# Penetration depth from missing absorption

A penetration depth $\lambda$ can be measured from magnetic screening, and the real conductivity $\sigma_1$ from far-infrared absorption. Causality ties them together: the area that $\sigma_1$ loses on entering the superconducting state reappears as the zero-frequency delta function that sets $\lambda$. Let $S$ be that net loss, normal minus superconducting, in units of $10^6$ S/m × meV. The sum rule then reads

$$\lambda \approx \frac{907\ \text{nm}}{\sqrt{S}}.$$

The curves are for an isotropic $s$-wave BCS superconductor at $T=0$ with local electrodynamics. The gap $\Delta_0$ and the dc normal conductivity are the same in both panels; the scattering time $\tau$ differs.

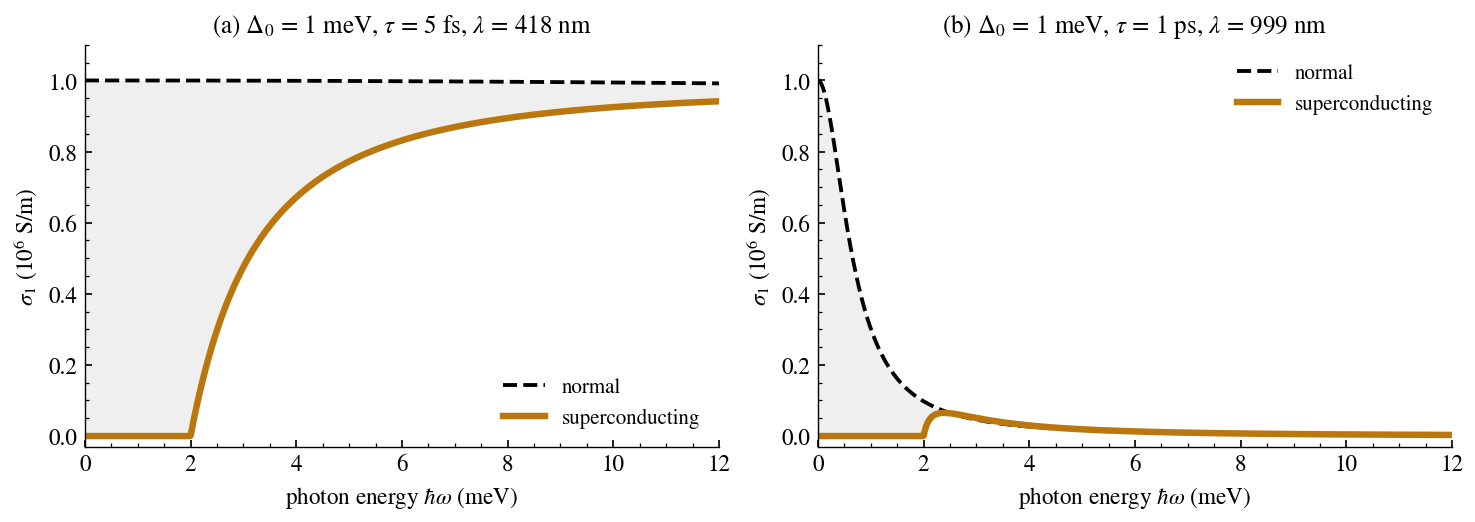

**Panel (a), left of the orange onset.** The grey region here is practically a rectangle of height 1. Take its width from the axis and put its area in for $S$: the result is about 640 nm, against the 418 nm in the panel title. Since $S\propto\lambda^{-2}$, the fully gapped window supplies only $(418/640)^2\approx 43\%$ of the superfluid weight. Most of the screening is paid for by photon energies at which the superconductor already absorbs.

**Panel (a), right edge.** The curves have not yet met. A spectrum integrated only to this edge gives too small an $S$ and too long a $\lambda$. The tail is also where the model is weakest, because it keeps the gap constant at all energies; a pairing cutoff at 20 meV would move 418 nm to about 422 nm.

**Panel (b), dashed curve at half height.** The energy here is $\Gamma=\hbar/\tau$. With $x_g$ the energy of the orange onset, the Drude area below the onset is $\Gamma\arctan(x_g/\Gamma)$. Your two readings should give about 0.82, hence $\lambda\approx1000$ nm. This time the gapped window alone reproduces the depth in the title.

**Panel (b), the crossing just above the onset.** This is why the shortcut works here. To the left of the crossing the superconductor absorbs less than the normal metal; to the right it absorbs slightly more, over a long range. The two contributions above the onset nearly cancel. In still cleaner samples the cancellation is less exact, but the window area stays within about 1% of $S$, because ever less of the Drude area lies above the gap.

**Both panels, dashed curves at zero energy.** The equal intercepts fix $n\tau/m$, with $n$ the carrier density and $m$ the mass, so the 200 times longer $\tau$ in (b) implies a 200 times smaller $n/m$. The total Drude area is $\pi\Gamma/2$: about 207 in (a) and 1.03 in (b). Dividing $S$ by it, about 2.3% of the carrier weight condenses in (a) and 80% in (b). The metal that condenses the smaller fraction screens over the shorter distance, because it has far more weight to draw on.